# How the output of a thulium-doped drive-laser amplifier responds to one change at a time

## The question

A thulium-doped amplifier at a wavelength of 1900 nm prepares the pulse that drives a tin droplet. I want the sign and size of the change in output energy when I alter the seed, the upper population, the cross sections, the temperature, the beam area or the pulse length. For each change I first make a prediction from the form of the extraction law, and then I calculate.

## Premises

- The ions, of density $N$, occupy a lower manifold with density $N_1$ and an upper one with density $N_2=N-N_1$. Before the pulse the upper fraction is $f=N_2/N$.
- The pulse is short against pumping and against relaxation between the manifolds. It is long against dephasing and against thermalisation within each manifold. Rate equations therefore apply, with effective emission and absorption cross sections $\sigma_e$ and $\sigma_a$ that all ions share at the photon energy $h\nu$.
- A collimated beam, uniform over its area $A$, passes once through a length $L$ at group velocity $v$. It interacts with the medium through this transition alone. There is no scattering loss, no reflection and no amplified spontaneous emission.
- The temperature $T$ is constant during the pulse. Fluence $J$ means energy per area, and intensity $I$ means power per area.

The gain coefficient is

$$g=\sigma_eN_2-\sigma_aN_1=(\sigma_e+\sigma_a)N_2-\sigma_aN .$$

Thermal equilibrium within each manifold gives the McCumber relation $\sigma_a/\sigma_e=(Z_2/Z_1)\,e^{-\Delta/k_BT}$. Here $\Delta$ is the gap between the lowest sublevels of the two manifolds minus $h\nu$, and each partition function $Z_i$ is counted from the lowest sublevel of its manifold. In my model I assume $Z_2=Z_1$ and take $\sigma_e$ and $\Delta$ independent of temperature, so that

$$\sigma_a=\sigma_e\,e^{-\Delta/k_BT}. \tag{1}$$

## The extraction law

Each photon added to the pulse moves one ion down, so $\partial_tN_2=-gI/h\nu$. In the retarded time $\tau=t-z/v$ the equations for light and medium are

$$\partial_zI=gI,\qquad \partial_\tau g=-\frac{gI}{J_s},\qquad J_s=\frac{h\nu}{\sigma_e+\sigma_a}.$$

The saturation fluence $J_s$ contains the sum of the cross sections because each transition both removes an emitter and creates an absorber.

Let $J(z,\tau)$ be the fluence that has passed the plane $z$ up to the time $\tau$, and $g_0(z)$ the gain coefficient before the pulse. The second equation gives $g=g_0e^{-J/J_s}$. I insert this in the first and integrate over $\tau$:

$$\partial_zJ=J_s\,g_0(z)\left(1-e^{-J/J_s}\right). \tag{2}$$

This is the same as $\partial_z\ln(e^{J/J_s}-1)=g_0$. I write $\ell=\int_0^Lg_0\,dz$ and $G_0=e^\ell$ for the small-signal gain, and use the scaled fluences $x=J_{\rm in}/J_s$ and $y=J_{\rm out}/J_s$. Integration over $z$ gives $e^y-1=G_0(e^x-1)$, which is the Frantz–Nodvik law:

$$J_{\rm out}=J_s\ln\!\left[1+G_0\left(e^{J_{\rm in}/J_s}-1\right)\right]. \tag{3}$$

The extracted fluence is then

$$J_{\rm ext}=J_{\rm out}-J_{\rm in}=J_s\ln\!\left[G_0-(G_0-1)e^{-x}\right].$$

From here on I take $G_0>1$ and $x>0$. The bracket then lies between 1 and $G_0$, so $J_{\rm ext}$ is positive and stays below the stored fluence $J_{\rm st}=J_s\ln G_0$, which it approaches as $x\to\infty$. I define the extraction efficiency as $\eta=J_{\rm ext}/J_{\rm st}$. For a uniform initial population,

$$\ell=NL\left[\sigma_ef-\sigma_a(1-f)\right],\qquad J_{\rm st}=h\nu NL\,(f-f_{\rm tr}),\qquad f_{\rm tr}=\frac{\sigma_a}{\sigma_e+\sigma_a}. \tag{4}$$

The stored fluence thus counts the excitation in excess of the transparency fraction $f_{\rm tr}$.

## Three numbers that set the response

The first is the gain left behind the pulse. By (2), $\int_0^Lg_0e^{-J/J_s}dz=\ell-(y-x)$, so this gain is

$$G_f=G_0e^{x-y}=\frac{1}{1-(1-1/G_0)e^{-x}}=\frac{\partial y}{\partial x}.$$

The last equality follows by differentiating (3). As $x$ grows from zero, $G_f$ falls steadily from $G_0$ towards 1.

The second is the logarithmic slope of output against seed, $S=xG_f/y$. Since $y$ is the integral of the falling function $G_f$ from zero to $x$, it exceeds $xG_f$, and hence $0<S<1$.

The third is the share of a small addition to the store that the pulse collects at fixed $J_s$ and seed:

$$P=\frac{\partial y}{\partial\ell}=1-e^{-y}.$$

At fixed $\ell$ and $J_{\rm in}$ I also have $\partial J_{\rm out}/\partial J_s=y-xG_f=y(1-S)$. The three partial derivatives combine into the relation from which I make my predictions:

$$\frac{dJ_{\rm out}}{J_{\rm out}}=S\,\frac{dJ_{\rm in}}{J_{\rm in}}+(1-S)\,\frac{dJ_s}{J_s}+\frac{P}{y}\,d\ell . \tag{5}$$

## The reference state

I assume $\sigma_e$ = 4.0 × 10⁻²¹ cm², $N$ = 4.0 × 10²⁰ cm⁻³, $L$ = 10 cm, $\Delta$ = 40 meV and a uniform $f$ = 0.3. These are parameters of a model medium, and all results below belong to that model. The temperature is 300 K and the seed fluence is 5 J/cm².

Equations (1) and (4) give $f_{\rm tr}$ = 0.175, $G_0$ = 11.2 and $J_{\rm st}$ = 52.1 J/cm², with $J_s$ = 21.6 J/cm². At $x$ = 0.232, equation (3) gives $y$ = 1.37, so $J_{\rm out}$ = 29.5 J/cm² and $\eta$ = 47.0 %. The three response numbers are $G_f$ = 3.60, $S$ = 0.611 and $P$ = 0.745.

## Change 1: I double the seed

**Reasoning.** Equation (3) does not contain the pulse shape, so I can place the added seed behind the original pulse. The added light meets the gain $G_f$ at first, and afterwards a gain that is smaller but still above 1. The output must therefore rise by more than $J_{\rm in}$ and by less than $G_fJ_{\rm in}$ = 18.0 J/cm². This upper bound equals $SJ_{\rm out}$, so the output cannot double.

**Calculation.** The added light sees an amplifier of small-signal gain $G_f$. Its gain is no longer uniform along $z$, which (3) allows, and the increase is

$$\delta J_{\rm out}=J_s\ln\!\left[1+G_f(e^x-1)\right].$$

This is 14.3 J/cm², or 48.5 %, and lies between the two bounds. The efficiency rises to 64.8 %.

## Change 2: I pump harder

**Reasoning.** I raise $f$ from 0.3 to 0.33, a relative step of 10 %. The saturation fluence is unchanged, and the store grows by $\delta J_{\rm st}=h\nu NL\,\delta f$ = 12.5 J/cm². Its relative growth is $\delta f/(f-f_{\rm tr})$ = 24.1 %, which exceeds that of $f$ because the part needed for transparency is already in place.

The pulse collects the share $P$ of each small addition. As $P$ rises with $\ell$ and stays below 1, I predict

$$P\,\delta J_{\rm st}<\delta J_{\rm out}<\delta J_{\rm st},$$

with a lower bound of 9.35 J/cm². The efficiency $\eta$ is the mean of this rising share over the logarithmic gain from zero to $\ell$, so $P>\eta$. The added energy is extracted more completely than the original store, and the efficiency must rise.

**Calculation.** The small-signal gain becomes 20.1. The output rises by 9.98 J/cm², or 33.8 %, inside the predicted interval. The efficiency becomes 53.3 %.

## Change 3: I enlarge both cross sections

**Reasoning.** I multiply $\sigma_e$ and $\sigma_a$ by $k$ = 1.2 at fixed populations. Then $\ell$ becomes $k\ell$ and $J_s$ becomes $J_s/k$, while $f_{\rm tr}$ and $J_{\rm st}$ stay as they were. The two affected terms in (5) have opposite signs:

$$\frac{d\ln J_{\rm out}}{d\ln k}=\frac{P\ell}{y}-(1-S).$$

To settle the sign I write (2) for the uniform medium as $\partial_zJ=(J_{\rm st}/L)(1-e^{-J/J_s})$. A smaller $J_s$ makes the slope larger at every positive $J$. The new solution starts from the same seed and pulls ahead, and it cannot fall back through the old one, because at a meeting point it would be the steeper of the two. The output therefore rises.

The logarithmic slope is 0.927, which predicts an increase of 18.5 % to first order.

**Calculation.** The small-signal gain becomes $G_0^k$ = 18.2, an increase of 62.1 %. The output rises by the smaller amount of 17.1 %, to 34.5 J/cm². The store has not changed, so the whole increase comes from the efficiency, now 56.7 %.

## Change 4: I let the medium warm up

**Reasoning.** I raise the temperature from 300 K to 330 K and hold $f$ fixed. For $\Delta>0$, equation (1) makes $\sigma_a$ grow at the rate $d\ln\sigma_a/dT=\Delta/k_BT^2$. This has two consequences:

$$d\ell=-\sigma_aNL(1-f)\,d\ln\sigma_a,\qquad \frac{dJ_s}{J_s}=-f_{\rm tr}\,d\ln\sigma_a .$$

The lower manifold absorbs more, and the remaining gain saturates at a smaller fluence. In change 3 a smaller $J_s$ came with a fixed store, whereas here both factors of $J_{\rm st}=J_s\ell$ fall. Equation (5) gives

$$\frac{d\ln J_{\rm out}}{dT}=-\frac{\Delta}{k_BT^2}\left[\frac{P}{y}\,\sigma_aNL(1-f)+(1-S)f_{\rm tr}\right].$$

Both terms in the bracket are positive, so the output falls. They equal 1.30 and 0.0683, so the loss of small-signal gain is the larger contribution. I predict a loss of 0.705 % per kelvin, or 21.2 % over the whole step.

**Calculation.** At 330 K the transparency fraction is 0.197, the small-signal gain is 7.82 and the saturation fluence is 21.0 J/cm². The output falls by 19.4 %, to 23.8 J/cm².

I can also find the population that restores the reference output. With primes for the warm medium, inverting (3) and (4) gives

$$\ell_c=\ln\frac{e^{J_{\rm out}/J_s'}-1}{e^{J_{\rm in}/J_s'}-1},\qquad f_c=\frac{\sigma_a'+\ell_c/NL}{\sigma_e+\sigma_a'} .$$

The upper fraction has to rise from 0.3 to $f_c$ = 0.319.

## Change 5: I widen the beam

**Reasoning.** I multiply the beam area and the pumped area by 1.5, keeping the populations and the seed energy $E_{\rm in}$ fixed. The stored energy grows in proportion to $A$, while $J_{\rm in}=E_{\rm in}/A$ falls. For the output energy $E_{\rm out}=AJ_{\rm out}$, equation (5) gives

$$\frac{d\ln E_{\rm out}}{d\ln A}=1-S>0 .$$

The energy rises although the output fluence falls. The slope $dE_{\rm out}/dA=J_s(y-xG_f)$ has the derivative $-J_sx\,\partial G_f/\partial x>0$ with respect to $x$, so it decreases as the beam widens. The first-order estimate of 19.5 % is therefore an upper bound. The efficiency must fall, because $\partial(y-x)/\partial x=G_f-1$ is positive and $x$ decreases.

**Calculation.** The output fluence drops to 22.8 J/cm² and the output energy rises by 15.8 %, below the bound. The efficiency drops to 37.3 %.

## Change 6: I double the pulse length

**Reasoning.** I stretch the seed at fixed fluence, with both durations satisfying the premises. No duration appears in (3), so I predict no change in output energy. Equation (3) also holds for the fluence accumulated up to any $\tau$. Its time derivative shows that the instantaneous gain is $G_f$ evaluated at the seed fluence that has entered so far. The stretched pulse passes through the same sequence of gains at half the intensity.

**Calculation.** For a rectangular seed of duration $t_p$, with $0\le\tau\le t_p$,

$$I_{\rm out}(\tau)=\frac{J_{\rm in}/t_p}{1-(1-1/G_0)\,e^{-x\tau/t_p}} .$$

Doubling an assumed duration of 20 ns lowers the leading-edge intensity from 2.80 to 1.40 GW/cm². The ratio of leading to trailing intensity stays at $G_0/G_f$ = 3.11. The time integral is 29.5 J/cm² for both durations.

## The responses side by side

For each changed parameter $p$, the first-order estimate is the logarithmic slope at the reference state multiplied by $\delta p/p$.

| Parameter $p$ | $\delta p/p$ (%) | $d\ln E_{\rm out}/d\ln p$ | First-order change of $E_{\rm out}$ (%) | Change from (3) (%) |
|---|---|---|---|---|
| Seed fluence | +100 | 0.611 | +61.1 | +48.5 |
| Upper fraction | +10 | 3.17 | +31.7 | +33.8 |
| Both cross sections | +20 | 0.927 | +18.5 | +17.1 |
| Temperature | +10 | −2.12 | −21.2 | −19.4 |
| Area at fixed seed energy | +50 | 0.389 | +19.5 | +15.8 |
| Pulse length at fixed fluence | +100 | 0 | 0 | 0 |

At this reference state the energy sent to the droplet is most sensitive to a relative change of the upper fraction, and next to one of the absolute temperature. Both slopes exceed 1 in magnitude, so the amplifier magnifies small relative drifts in these two conditions. A small relative drift of the seed reaches the output reduced by the factor $S$.

The output energy from (3), divided by its reference value, is plotted against $p/p_{\rm ref}$ for one parameter at a time, with the others held at the reference state ($f$ = 0.3, $T$ = 300 K, $J_{\rm in}$ = 5 J/cm²). The slopes at the common point are the logarithmic slopes of the table, from 3.17 for the upper fraction to −2.12 for the temperature, whose curve is the only one that falls. The curve for the upper fraction bends upwards because the collected share $P$ grows with the store.

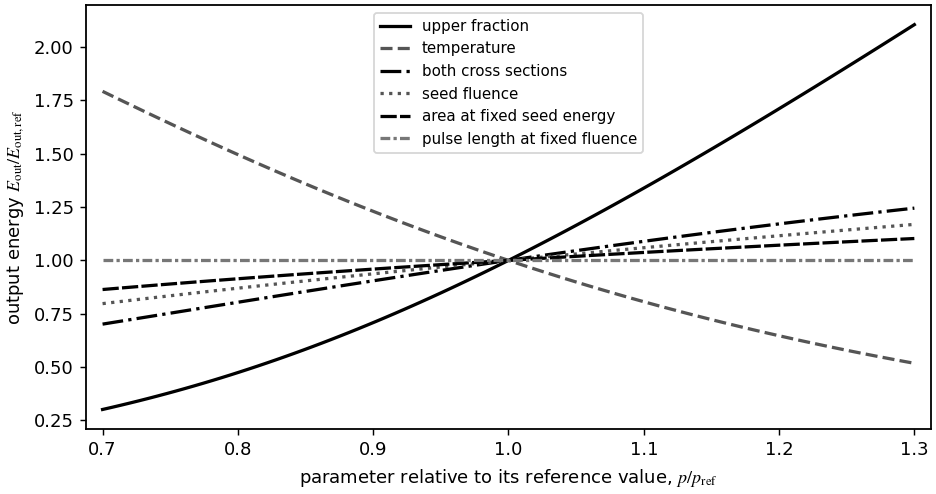

